\section*{PDF peak widths: limits and scaling}

Take a harmonic Bravais crystal with atomic mass $M$ and number density $n$. Its three branches share $\omega=vk$ up to $k_D=(6\pi^2n)^{1/3}$, with $\omega_D=vk_D=k_B\Theta/\hbar$. To first order in the displacements, the pair distribution function (PDF) peak at separation $r$ has variance $\sigma^2=\langle[(\mathbf u_i-\mathbf u_j)\cdot\hat{\mathbf r}]^2\rangle$.

Among $N$ atoms, each mode contributes $(\hbar/2NM\omega)\coth(\hbar\omega/2k_BT)$ times $2(1-\cos\mathbf k\cdot\mathbf r)$ times its squared polarisation component along $\hat{\mathbf r}$. These squares sum to one over the branches. Averaging over directions with weight $3N\omega^2d\omega/\omega_D^3$ gives
\begin{equation}
\sigma^2=\frac{3\hbar}{M\omega_D^3}\int_0^{\omega_D}\omega\coth\frac{\hbar\omega}{2k_BT}\left[1-\frac{\sin kr}{kr}\right]d\omega .
\end{equation}

\textbf{Predict:} how many dimensionless parameters remain?

Two: $t=T/\Theta$ and $\rho=k_Dr$. With $x=\omega/\omega_D$ and $\ell^2=3\hbar/M\omega_D$,
\begin{equation}\label{full}
\frac{\sigma^2}{\ell^2}=F=\int_0^1x\coth\frac{x}{2t}\left[1-\frac{\sin\rho x}{\rho x}\right]dx .
\end{equation}
Dropping the sine term gives the uncorrelated plateau $F_\infty=\sigma_\infty^2/\ell^2$.

\subsection*{Temperature}

\textbf{Predict:} does the first correction at $t\gg1$ broaden the peak?

It does, since $x\coth(x/2t)=2t+x^2/6t+O(t^{-3})$ and the bracket is non-negative. With $\mathrm{Si}\,\rho=\int_0^\rho(\sin y/y)\,dy$,
\begin{equation}\label{hot}
F=2t\left[1-\frac{\mathrm{Si}\,\rho}{\rho}\right]+\frac1{6t}\left[\frac13-\frac{\sin\rho-\rho\cos\rho}{\rho^3}\right]+O(t^{-3}).
\end{equation}
The first term is classical: its prefactor is $2t\ell^2=6k_BT/M\omega_D^2$.

For $t\ll1$, write $\coth(x/2t)=1+2/(e^{x/t}-1)$ and extend the thermal integral to infinity:
\begin{equation}
F=\frac12+\frac{\pi^2t^2}{3}-\frac{\pi t}{\rho}\coth(\pi t\rho)+\frac{\cos\rho}{\rho^2}+O(te^{-1/t}).
\end{equation}
The plateau's asymptotes, $1/2$ and $2t$, cross at $T=\Theta/4$.

\textbf{Predict:} does the $t^2$ term survive for close pairs?

For $\pi t\rho\ll1$, expanding the hyperbolic cotangent cancels it:
\begin{equation}
F\simeq\frac12-\frac{1-\cos\rho}{\rho^2}+\frac{\pi^4t^4\rho^2}{45}.
\end{equation}
The non-oscillating part of $F_\infty-F$ thus changes from $1/\rho^2$ to $\pi t/\rho$ around $\pi t\rho=1$, that is, at $r_T=\hbar v/\pi k_BT$.

\subsection*{Distance}

\textbf{Predict:} how does $\sigma$ vanish as $\rho\to0$?

Linearly, because expanding the sine gives
\begin{equation}
F\simeq\frac{t\rho^2}{9}\left(1-\frac{3\rho^2}{100}\right)\quad(t\gg1),\qquad
F\simeq\frac{\rho^2}{24}\left(1-\frac{\rho^2}{30}\right)\quad(t=0).
\end{equation}
The leading terms reach their plateaus at $\rho=\sqrt{18}$ and $\sqrt{12}$.

For $\rho\to\infty$ at fixed $t>0$, split the pole $2t/x$ from $\coth(x/2t)$, use $\mathrm{Si}\,\rho\simeq\pi/2-\cos\rho/\rho$, and integrate the smooth remainder by parts:
\begin{equation}
F=F_\infty-\frac{\pi t}{\rho}+\coth\frac1{2t}\,\frac{\cos\rho}{\rho^2}+O(\rho^{-3}).
\end{equation}
This yields the $1/r$ sharpening,
\begin{equation}
\sigma^2\simeq\sigma_\infty^2\left(1-\frac{\delta}{r}\right),\qquad
\delta=\frac{\pi t}{k_DF_\infty}\to\frac{\pi}{2k_D}\quad(t\to\infty).
\end{equation}

\subsection*{Numbers for bcc iron}

Take $M=55.845$ amu and, at every temperature, the compiled Debye temperature $\Theta=470$ K (listed by Wikipedia). Then $\ell=0.0745$~\AA{} and $\Theta/4=117.5$ K.

\textbf{Predict:} does any pair have $\rho\ll1$?

None does. With cube edge $a$, $n=2/a^3$, so nearest neighbours at $\sqrt3a/2$ have $\rho=4.25$, near the classical distance crossover. The model's widths $\sigma$, in \AA, are:

\begin{center}
\begin{tabular}{ccccc}
 & $T=0$ & \multicolumn{3}{c}{$T=300$ K} \\
$r/a$ & Eq.~(\ref{full}) & classical & Eq.~(\ref{hot}) & Eq.~(\ref{full}) \\
\hline
$\sqrt3/2$ & 0.0483 & 0.0651 & 0.0686 & 0.0685 \\
$\sqrt2$ & 0.0524 & 0.0748 & 0.0781 & 0.0781 \\
$\infty$ & 0.0527 & 0.0841 & 0.0870 & 0.0869
\end{tabular}
\end{center}

At 300 K, $\delta=0.300\,a$, against its classical limit $0.320\,a$, and $r_T=0.102\,a$. Every pair therefore lies on the thermal side, $r>r_T$; nearest neighbours cross to the zero-point side below 35.2 K.

The plot below shows the model's width $\sigma$ against $r/a$ for iron at $T=300$ K and at $T=0$. At 300 K the width climbs slowly towards its plateau, closely following the $1/r$ law from nearest neighbours outward, and the classical term lies slightly below the full result. At $T=0$ the width is already near its own plateau of 0.0527 \AA{} at the nearest-neighbour distance.

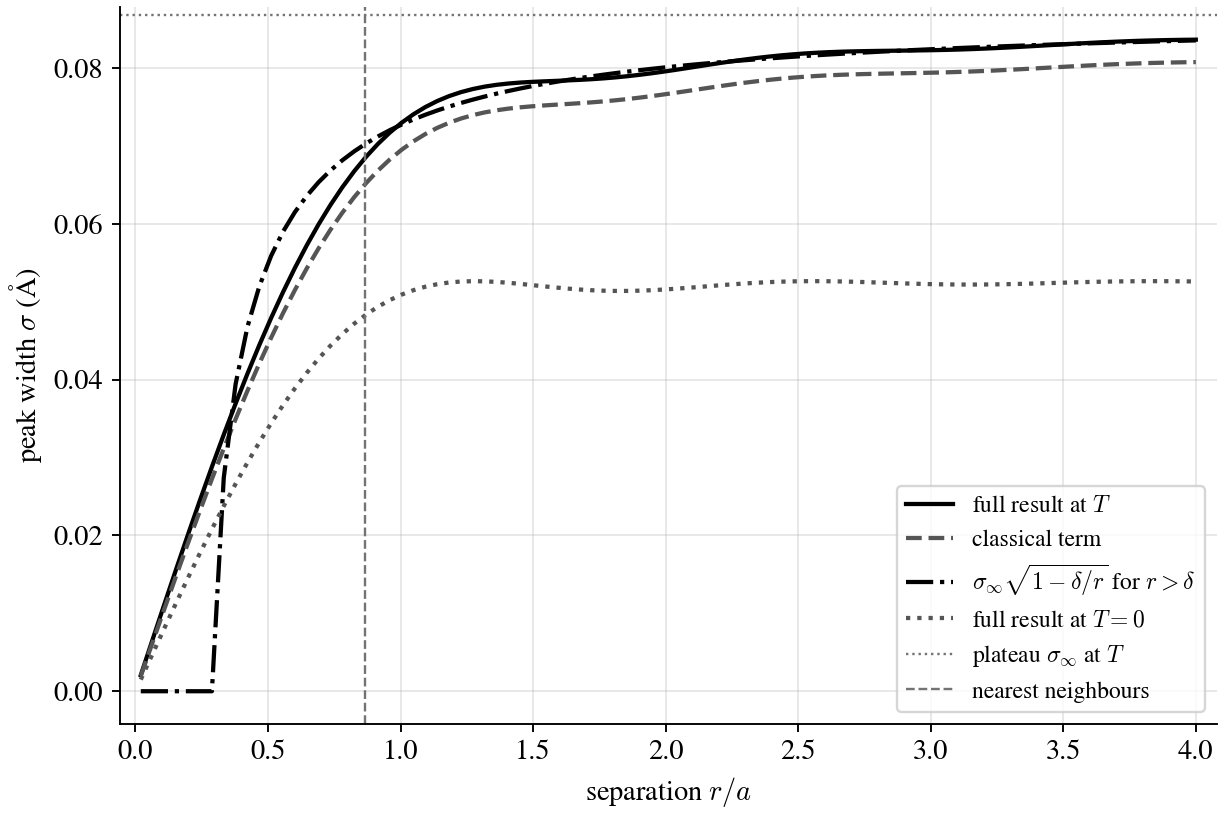

